# Carrier decay and the swing of a coherent phonon

**Question.** A laser pulse suddenly shifts the equilibrium position of the A1g coordinate in a model antimony film. The shift then decays with the excited carriers. How do the amplitude and phase of the oscillation respond if the carriers decay twice as fast, if the mode is softer, if the initial shift is doubled, or if part of the shift persists? Each change is made alone.

**Lecturer:** Let $x$ be the displacement from the unexcited equilibrium, positive along the shift. The pulse is instantaneous at $t=0$, the mode is harmonic and undamped, and its angular frequency $\omega=2\pi f$ stays constant after the pulse. The equilibrium position is $A e^{-bt}$, with $b=1/\tau$. Hence

$$\ddot x+\omega^2x=\omega^2Ae^{-bt},\qquad x(0)=\dot x(0)=0 .$$

For the reference case I assume $f=$ 4.5 THz, $\tau=$ 100 fs and $A=$ 0.05 Å. The numbers that follow therefore belong to the model, not to antimony as a material.

**Student:** The force switches on suddenly in every case. Why should the later decay matter to the amplitude?

**Lecturer:** Because the decay is a train of small back-steps of the equilibrium position. Each one starts an oscillation of opposite sign to the one started by the first step. A back-step early in the cycle cancels part of the first swing.

Now solve the equation. Inserting $Pe^{-bt}$ gives $P=A\omega^2/(\omega^2+b^2)$. Add $C\cos\omega t+S\sin\omega t$. The condition $x(0)=0$ gives $C=-P$, and $\dot x(0)=0$ gives $S=bP/\omega$. So

$$x(t)=\frac{A\omega^2}{\omega^2+b^2}\left[e^{-bt}-\cos\omega t+\frac{b}{\omega}\sin\omega t\right].$$

With $q=b/\omega$, the last two terms combine into $-B\cos(\omega t+\varphi)$, where

$$B=\frac{A}{\sqrt{1+q^2}},\qquad \varphi=\arctan q .$$

A positive $\varphi$ is an advance. The first crest of this oscillating part comes at $t_c=(\pi-\varphi)/\omega$. In the reference case $B$ is 0.0471 Å, $\varphi$ is 19.5° and $t_c$ is 99.1 fs.

## Change 1: carriers decay twice as fast

**Student:** Isn't a shorter force a sharper kick, and so a larger oscillation?

**Lecturer:** Look at the area under the force. Per unit mass, the impulse is

$$\int_0^\infty \omega^2Ae^{-bt}\,dt=\frac{\omega^2A}{b}.$$

The initial force is fixed, so a shorter force delivers less impulse. The back-steps also come earlier in the cycle and cancel more of the swing. I predict a smaller amplitude.

For the phase, compare two limits. Without decay, the mode starts from a turning point, and $\varphi=0$. With very fast decay, it starts from the centre with a velocity, as $\sin\omega t=-\cos(\omega t+\pi/2)$. Faster decay moves the phase towards the second limit, so the advance grows.

**Student:** Then does doubling $b$ halve the amplitude?

**Lecturer:** No. The ratio of new to old amplitude is

$$\frac{B(2q)}{B(q)}=\sqrt{\frac{1+q^2}{1+4q^2}} .$$

It lies between $1/2$ and 1 for every finite $q>0$, because $1+4q^2<4+4q^2$. Here the amplitude falls by 13.4 %, to 0.0408 Å. The phase rises to 35.3°, and the crest moves forward to 89.3 fs.

## Change 2: a softer mode

**Lecturer:** Now lower the frequency to an assumed 4.0 THz, with $A$ and $b$ fixed.

**Student:** A softer spring should swing further, shouldn't it?

**Lecturer:** That would follow if the force were fixed. Here the shift $A$ is fixed, so the initial force per unit mass, $\omega^2A$, falls with the frequency. In the slower cycle, the same back-steps occupy an earlier part of the swing. The amplitude must fall and the phase advance must grow.

For the size, differentiate the logarithm of $B$ at fixed $A$ and $b$:

$$\frac{d\ln B}{d\ln\omega}=\frac{q^2}{1+q^2}=\sin^2\varphi .$$

The frequency drops by 11.1 %. Multiplying by $\sin^2\varphi$ of the reference case gives a first-order estimate of 1.24 % for the amplitude drop. The full formula gives 1.44 %. The phase becomes 21.7°.

**Student:** If the phase is further advanced, the crest must come earlier.

**Lecturer:** The phase is an angle, and you asked about a time. Differentiate the crest time:

$$\frac{dt_c}{d\omega}=-\frac{1}{\omega^2}\left[\pi-\varphi-\frac{q}{1+q^2}\right].$$

Since $\varphi<\pi/2$ and $q/(1+q^2)\le 1/2$, the bracket is positive. Lowering $\omega$ therefore delays the crest. It moves from 99.1 fs to 110 fs: the longer half-period outweighs the larger advance.

## Change 3: twice the initial shift

**Student:** Does a stronger shift at least change the phase?

**Lecturer:** Not with $b$ and $\omega$ fixed. The equation is linear, so every step and back-step doubles, and their relative timing stays the same. The amplitude doubles to 0.0943 Å. The phase and the crest time keep their reference values.

## Change 4: part of the shift persists

**Lecturer:** Let a fraction $r$ of the shift remain, so that the equilibrium position is $A[r+(1-r)e^{-bt}]$. I assume $r=$ 0.4.

**Student:** The total initial shift is still $A$, and the decay rate is still $b$. Why would the oscillation change?

**Lecturer:** The back-steps now add up to $(1-r)A$ instead of $A$. Less of the first swing is cancelled, so the amplitude rises towards $A$ and the phase advance shrinks.

By superposition, the persistent part contributes $-rA\cos\omega t$ to the oscillation, and the decaying part contributes $(1-r)$ times the earlier result. The coefficients of $-\cos\omega t$ and $\sin\omega t$ are

$$A\,\frac{1+rq^2}{1+q^2}\quad\text{and}\quad A\,\frac{(1-r)q}{1+q^2}.$$

The root of the sum of their squares, and the arctangent of their ratio, give

$$B_r=A\sqrt{\frac{1+r^2q^2}{1+q^2}},\qquad \varphi_r=\arctan q-\arctan(rq).$$

**Student:** So keeping a fraction $r$ doesn't recover a fraction $r$ of the lost amplitude?

**Lecturer:** Not in this case. The loss $A-B$ is 0.00286 Å, and the persistent shift recovers 16.4 % of it. The two contributions differ in phase, so their amplitudes don't simply add. The amplitude rises by 0.996 %, to 0.0476 Å, while the phase drops to 11.4°.

**Student:** Then let me put the four answers beside the reference.

| Case | Amplitude (Å) | Phase advance (°) | First crest (fs) |
|---|---:|---:|---:|
| Reference | 0.0471 | 19.5 | 99.1 |
| Decay rate doubled | 0.0408 | 35.3 | 89.3 |
| Softer mode | 0.0465 | 21.7 | 110 |
| Initial shift doubled | 0.0943 | 19.5 | 99.1 |
| Part of shift persists | 0.0476 | 11.4 | 104 |

**Lecturer:** The first two changes both raise $q=b/\omega$, so both reduce the amplitude and increase the phase advance. Their crests move in opposite directions because the second change also stretches the period.

The first crest comes earlier and clearly lower when the carriers decay twice as fast, but later and at almost the same height when the mode is softer. The curves show only the oscillating part, $-B\cos(\omega t+\varphi)$, with $A=$ 0.05 Å throughout. The decay time is $\tau=$ 100 fs except where the decay rate is doubled, and the frequency is $f=$ 4.5 THz except for the softer mode, which has 4.0 THz.

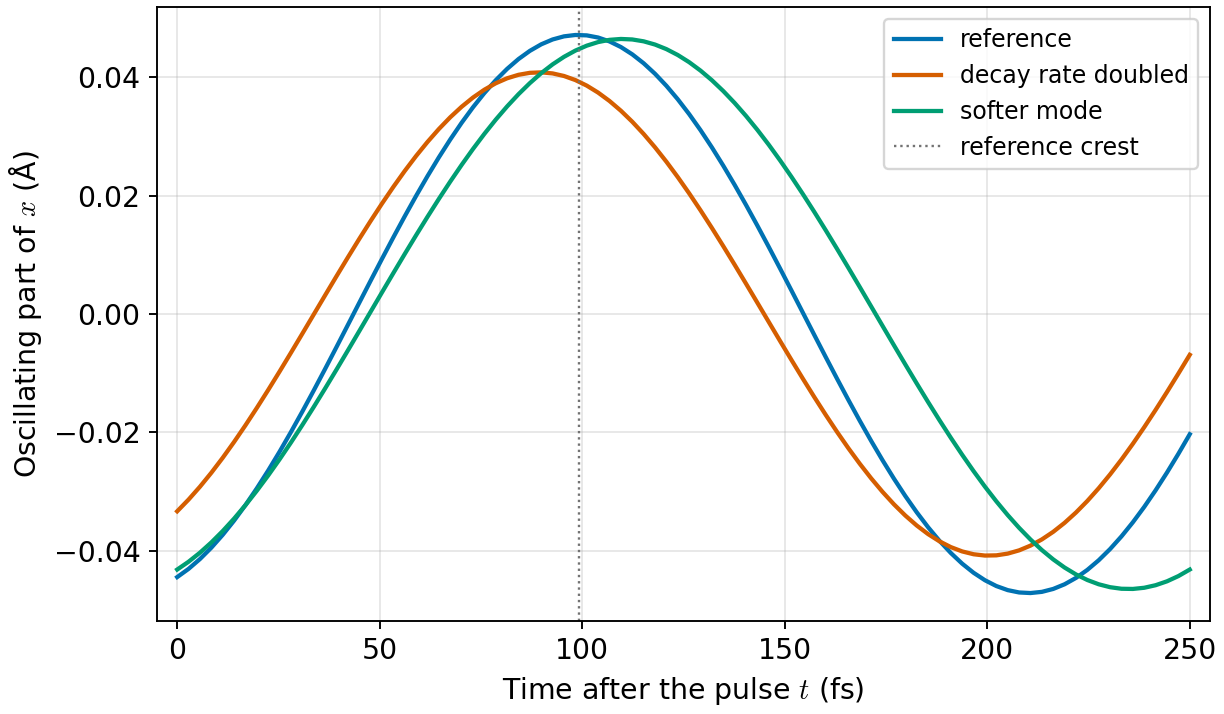

